Electron gas fed by a continuous band of surface donors: comments in the margin

The result: B = E₀ + n_s/D and n_s = [qσd/ε − (E₀ − ΔE_c)]/[q²d/ε + 1/D]. Here B = qφ_b is the surface barrier, D the donor density per area and energy, σ > 0 the polarisation charge per area at the AlGaN/GaN interface, and d and ε the thickness and permittivity of the AlGaN.

1. On “empty from depth E₀ downward”. Depth is counted down from the conduction-band edge at the AlGaN surface. The donor band starts at depth E₀ and reaches below the Fermi level, which lies at depth B. Donors above the Fermi level are empty and positive, those below it filled and neutral (step occupation). The empty ones thus lie between E₀ and B and number D(B − E₀) per area.

2. On “n_s/D”. With all donors filled, the surface is taken to carry −σ. The passivating nitride and the GaN below the electron gas are taken as field-free, the AlGaN as free of space charge. Neutrality then gives n_s = D(B − E₀).

3. On the numerator. By Gauss's law the AlGaN field is (σ − qn_s)/ε, directed towards the surface, so the band edge rises towards the surface. With the channel Fermi energy neglected, the rise starts at ΔE_c above the Fermi level:
B = ΔE_c + qd(σ − qn_s)/ε.
Equating this to E₀ + n_s/D gives n_s, provided the numerator is not negative.

4. On “pinning”. For D → ∞, B → E₀. A finite D multiplies the pinned n_s by 1/[1 + ε/(q²dD)].

5. Problem. Two nitride-passivated wafers share D, E₀ and σ. The readings are made up for this exercise and rounded:

Wafer 1: d = 5 nm, n_s = 3.7 × 10¹² cm⁻², B = 1.44 eV
Wafer 2: d = 30 nm, n_s = 1.30 × 10¹³ cm⁻², B = 1.53 eV

Independent standard errors are u_n = 10¹¹ cm⁻² and u_B = 0.01 eV. Assumed, without error: ε = 9 ε₀ and ΔE_c = 0.3 eV. Find D, E₀ and σ.

6. Solution. Write Δn = n₂ − n₁ and ΔB = B₂ − B₁. Comment 2 gives
D = Δn/ΔB = 1.03 × 10¹⁴ cm⁻² eV⁻¹,
E₀ = B₁ − n₁/D = 1.40 eV.
Comment 3 gives σ/q = n_s + ε(B − ΔE_c)/(q²d), which is 1.50 × 10¹³ cm⁻² for wafer 1 and 1.50 × 10¹³ cm⁻² for wafer 2. They differ by less than either standard error, derived next.

7. Errors. To first order, δD/D = (δn₂ − δn₁)/Δn − (δB₂ − δB₁)/ΔB. Differentiating E₀ likewise and adding squares, with w² = u_B² + u_n²/D²:
u(D)/D = √2 w/ΔB = 16 %,
u(E₀) = w √(n₁² + n₂²)/Δn = 0.015 eV,
u(σ/q) = √[u_n² + (εu_B/q²d)²] = 1.0 × 10¹¹ cm⁻² for wafer 2.
Since ΔB = Δn/D, the relative error of D grows with D at fixed Δn: the closer the surface is to pinning, the less these readings fix D.

8. Check. The readings were generated from the assumed values D = 10¹⁴ cm⁻² eV⁻¹, E₀ = 1.4 eV and σ/q = 1.5 × 10¹³ cm⁻². The inferred D and E₀, and σ/q from wafer 2, each lie within one standard error of them. For wafer 1 the inferred D leaves n_s at 0.912 of its pinned value.

The thinner the AlGaN, the larger the fraction of the pinned electron density that is lost through a finite D, and a tenfold smaller D makes this loss much larger. The curves show n_s against d for the inferred D, for one tenth of it and for D → ∞, with E₀ = 1.40 eV, σ/q = 1.50 × 10¹³ cm⁻² from wafer 2, ε = 9 ε₀ and ΔE_c = 0.3 eV held fixed; the points are the readings of the two wafers.

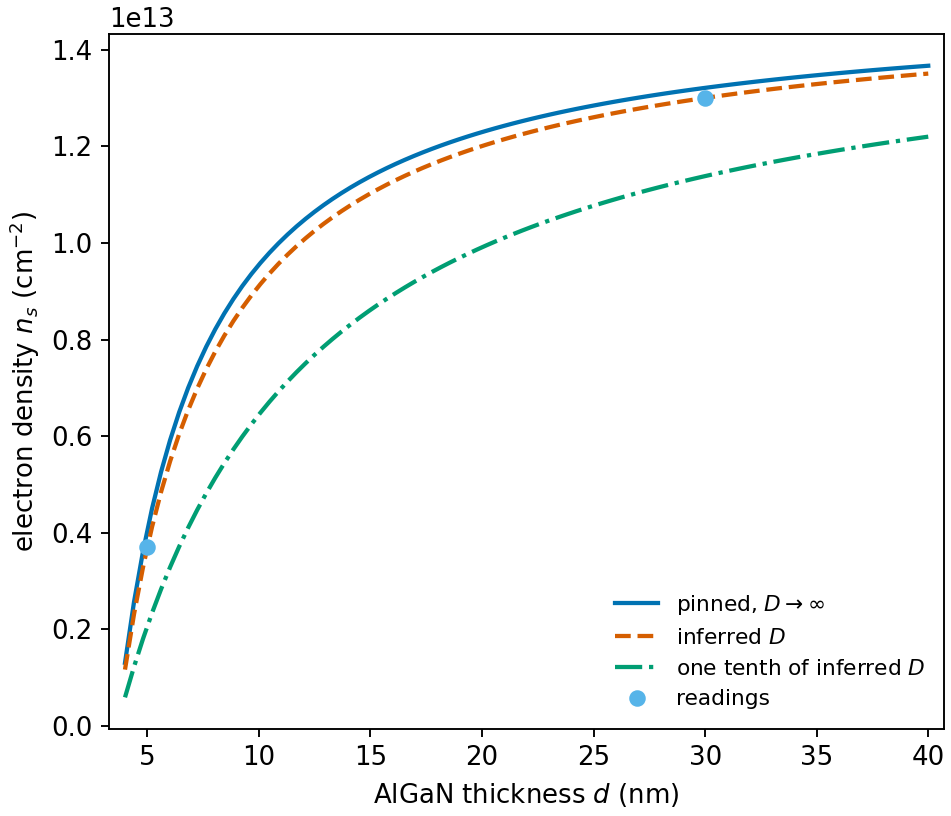

